# Coverage of maximum shift for mutually depolarising interface dipoles

**Claim.** A layer of parallel, polarisable dipoles of areal density $N$ produces the potential step

$$\Delta(N)=\frac{pN}{\varepsilon_0\left(1+cAN^{3/2}\right)} .$$

It has one maximum, at $N_*=[2/(cA)]^{2/3}$. There the step is one third of the undepolarised step $pN_*/\varepsilon_0$ at the same density.

## 1. Premises and conventions

SI units throughout.

- **Geometry.** Identical adsorbate sites form an infinite planar lattice. Its type (for instance square) stays fixed while its spacing varies with $N$.
- **Moments.** Each site carries a permanent moment $p>0$ along the surface normal, independent of $N$. The unit vector $\hat z$ points along this moment.
- **Response.** Each site is polarisable along the normal only. The polarisability volume $A>0$ is defined by: induced moment $=4\pi\varepsilon_0 A F$, where $F$ is the $z$ component of the field at the site due to all other sites.
- **Substrate.** Its response is counted within the $p$ and $A$ of each site. Between sites the fields are those of point dipoles in vacuum.
- **Equivalence.** All sites have the same total moment $m$. No external field is applied, and the laterally averaged field vanishes on both sides of the layer.
- **Step.** $\Delta$ is the potential on the side to which $\hat z$ points, minus the potential on the other side.

## 2. Step of a dipole layer

Let $\rho(z)$ be the laterally averaged charge density, nonzero between $z_1$ and $z_2$. The field vanishes at $z_1$, so Gauss's law gives

$$E(z)=\frac1{\varepsilon_0}\int_{z_1}^{z}\rho(z')\,dz' .$$

Integrate once more and exchange the order of integration:

$$\Delta=-\int_{z_1}^{z_2}E\,dz=-\frac1{\varepsilon_0}\int_{z_1}^{z_2}\rho(z')(z_2-z')\,dz' .$$

The field also vanishes at $z_2$, so $\int\rho\,dz'=0$ and the term with $z_2$ drops out. The remaining integral is the dipole moment per area, $\int z'\rho\,dz'=Nm$. Hence

$$\Delta=\frac{Nm}{\varepsilon_0}. \tag{1}$$

What remains is to find $m$ as a function of $N$.

## 3. Field from the other sites

A point dipole $m\hat z$ at the origin has the potential

$$\varphi=\frac{m z}{4\pi\varepsilon_0\,(r^2+z^2)^{3/2}},$$

with $r$ the in-plane distance. In the plane of the layer,

$$-\left.\frac{\partial\varphi}{\partial z}\right|_{z=0}=-\frac{m}{4\pi\varepsilon_0 r^3}.$$

Each neighbour therefore opposes the moment. The sum over all other sites is

$$F=-\frac{m}{4\pi\varepsilon_0}\sum_{j\neq0}\frac1{r_j^3}.$$

**Scaling.** Write $r_j=N^{-1/2}s_j$, where the $s_j$ are the distances in the lattice of the same type with unit density. Then

$$\sum_{j\ne0}\frac1{r_j^3}=cN^{3/2},\qquad c=\sum_{j\neq0}\frac1{s_j^3}. \tag{2}$$

The number of sites in a distant ring grows as $s\,ds$, so the tail of the sum behaves as $\int s^{-2}ds$ and converges. The number $c$ depends on the lattice type and not on $N$.

## 4. The constant for a square lattice

At unit density the squared distances are $i^2+j^2$ with integers $i,j$. Let $r_2(n)$ be the number of integer pairs with $i^2+j^2=n$. Jacobi's two-square theorem states

$$r_2(n)=4\sum_{d\mid n}\chi(d),$$

with $\chi(d)=0$ for even $d$ and $\chi(d)=(-1)^{(d-1)/2}$ for odd $d$. Set $n=de$. The double series converges absolutely and factorises:

$$c=\sum_{n\ge1}\frac{r_2(n)}{n^{3/2}}=4\sum_{e\ge1}\frac1{e^{3/2}}\sum_{d\ge1}\frac{\chi(d)}{d^{3/2}}=4\,\zeta(\tfrac32)\,\beta(\tfrac32),$$

$$\beta(\tfrac32)=\sum_{k\ge0}\frac{(-1)^k}{(2k+1)^{3/2}} .$$

For the second factor use

$$\frac1{(2k+1)^{3/2}}=\frac{2}{\sqrt\pi}\int_0^\infty t^{1/2}e^{-(2k+1)t}dt .$$

The alternating geometric series sums to $1/(2\cosh t)$. Its partial sums lie between 0 and $e^{-t}$, so dominated convergence permits summation under the integral. With $t=u^2$,

$$\beta(\tfrac32)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{u^2}{\cosh u^2}\,du .$$

The result is $c=$ 9.0336 for the square lattice.

## 5. Self-consistent moment

The total moment is the permanent plus the induced part:

$$m=p+4\pi\varepsilon_0AF=p-cAN^{3/2}m .$$

The factor $4\pi\varepsilon_0$ cancels because $A$ is a polarisability volume. Solve for $m$:

$$m=\frac{p}{1+q},\qquad q=cAN^{3/2}. \tag{3}$$

Insert (3) into (1):

$$\boxed{\;\Delta(N)=\frac{pN}{\varepsilon_0\left(1+cAN^{3/2}\right)}\;} \tag{4}$$

Limits of (4):

- $q\to0$: $\Delta\to pN/\varepsilon_0$, the undepolarised step.
- $q\to\infty$: $\Delta\to p/(\varepsilon_0cA\,N^{1/2})$, which falls with density.

## 6. The maximum

Differentiate (4):

$$\frac{d\Delta}{dN}=\frac{p}{\varepsilon_0}\,\frac{(1+q)-\tfrac32q}{(1+q)^2}=\frac{p}{\varepsilon_0}\,\frac{1-q/2}{(1+q)^2}, \tag{5}$$

where $N\,dq/dN=\tfrac32q$ was used. Since $q$ increases with $N$, the derivative is positive for $q<2$, zero at $q=2$ and negative for $q>2$. The stationary point is therefore the one maximum over all $N>0$:

$$\boxed{\;cAN_*^{3/2}=2,\qquad N_*=\left(\frac{2}{cA}\right)^{2/3}\;} \tag{6}$$

At $q=2$, equation (3) gives $m=p/3$. Thus

$$\boxed{\;\Delta(N_*)=\frac13\,\frac{pN_*}{\varepsilon_0}=\frac{p}{3\varepsilon_0}\left(\frac{2}{cA}\right)^{2/3}\;} \tag{7}$$

Consequences:

- $N_*$ does not contain $p$. A larger permanent moment raises the step in proportion and leaves the best density unchanged.
- The fraction $1/3$ contains neither $A$ nor $c$. It follows from the exponent $3/2$ in $q$.
- For a square lattice the spacing at the maximum is $N_*^{-1/2}=(cA/2)^{1/3}$.

**Reduced form.** With $x=N/N_*$, $q=2x^{3/2}$ and

$$\frac{\Delta(N)}{\Delta(N_*)}=\frac{3x}{1+2x^{3/2}} . \tag{8}$$

At $x=1$ its first derivative is zero and its second derivative is $-\tfrac12$. To second order the ratio is $1-(x-1)^2/4$, so a small relative density error $\delta$ costs the fraction $\delta^2/4$ of the maximum step.

The full step (8) is compared with its limits for $q\to0$ and $q\to\infty$, all divided by $\Delta(N_*)$ and plotted against $N/N_*$ at fixed $p$, $A$ and $c$. It follows the rising undepolarised limit at low density and the falling limit at high density, with its maximum in the crossover between them. At $N_*$ it lies a factor of 3 below the undepolarised step.

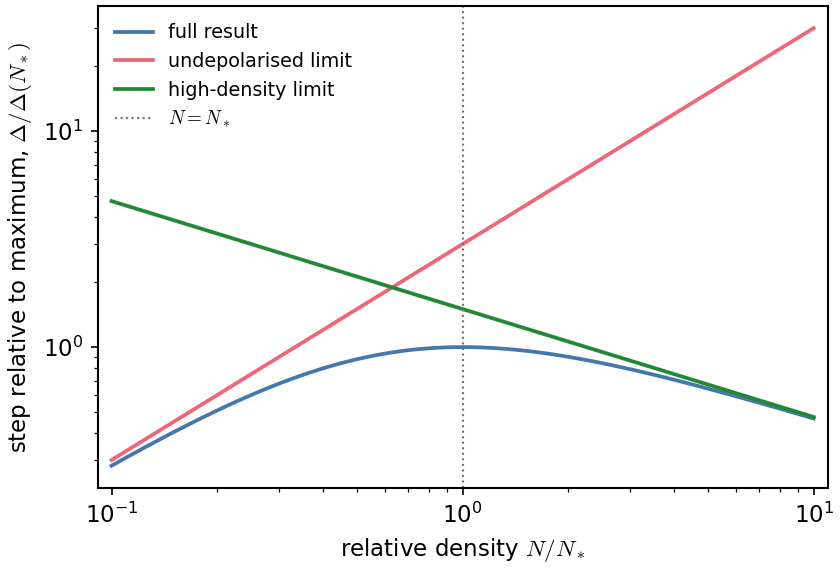

## 7. Limited number of sites

Let the surface offer $N_s$ sites per area, and let $\theta=N/N_s\le1$ be the coverage. By (6) the maximum of (4) lies at

$$\theta_*=\frac{N_*}{N_s}=\frac1{N_s}\left(\frac{2}{cA}\right)^{2/3}.$$

Two cases follow from the sign of (5):

- $\theta_*<1$: the step peaks before the layer is full.
- $\theta_*\ge1$: the step rises up to $\theta=1$, and the full layer gives the largest available step.

The cases meet at $\theta_*=1$, that is, at the polarisability volume

$$A_s=\frac{2}{cN_s^{3/2}} . \tag{9}$$

The peak lies inside the available range if $A>A_s$.

**Allowed coverages.** Let the sites form a square lattice of spacing $b=N_s^{-1/2}$. Occupied sites spanned by $b(u,v)$ and $b(-v,u)$, with integers $u,v$ not both zero, again form a square lattice. Its cell area is $(u^2+v^2)b^2$, hence $\theta=1/(u^2+v^2)$. The coverages 1, 1/2 and 1/4 belong to this set and share the same $c$.

## 8. Illustration: model of sulfur on Ge(100)

The model has a square lattice of adsorption sites. Its parameters are assumed:

- site density $N_s=$ 6 × 10¹⁴ cm⁻²,
- permanent moment $p=$ 0.2 D, assumed to point into the germanium,
- polarisability volume $A=$ 6 Å³ along the normal.

**Position of the maximum.** Equation (6) gives $N_*=$ 1.11 × 10¹⁵ cm⁻², or $\theta_*=$ 1.85. This exceeds 1, so the peak lies beyond the full layer. Equation (9) gives $A_s=$ 15.1 Å³, which is larger than the assumed $A$, in agreement.

**Steps at allowed coverages**, from (4):

| $\theta$ | $q$ | undepolarised step (V) | step $\Delta$ (V) | ratio $m/p$ |
|---|---|---|---|---|
| 1/4 | 0.0996 | 0.113 | 0.103 | 0.909 |
| 1/2 | 0.282 | 0.226 | 0.176 | 0.780 |
| 1 | 0.797 | 0.452 | 0.252 | 0.557 |

The full layer gives the largest available step, 0.252 V. The peak value (7) would be 0.278 V; the full layer reaches the fraction 0.904 of it.

**Meaning for the surface.** The moment points into the germanium, so the potential outside is lower than inside by $\Delta$. An electron has charge $-e$, and its energy outside is raised by $e\Delta$ relative to the inside. In this model the full layer therefore increases the electron affinity of the surface by 0.252 eV.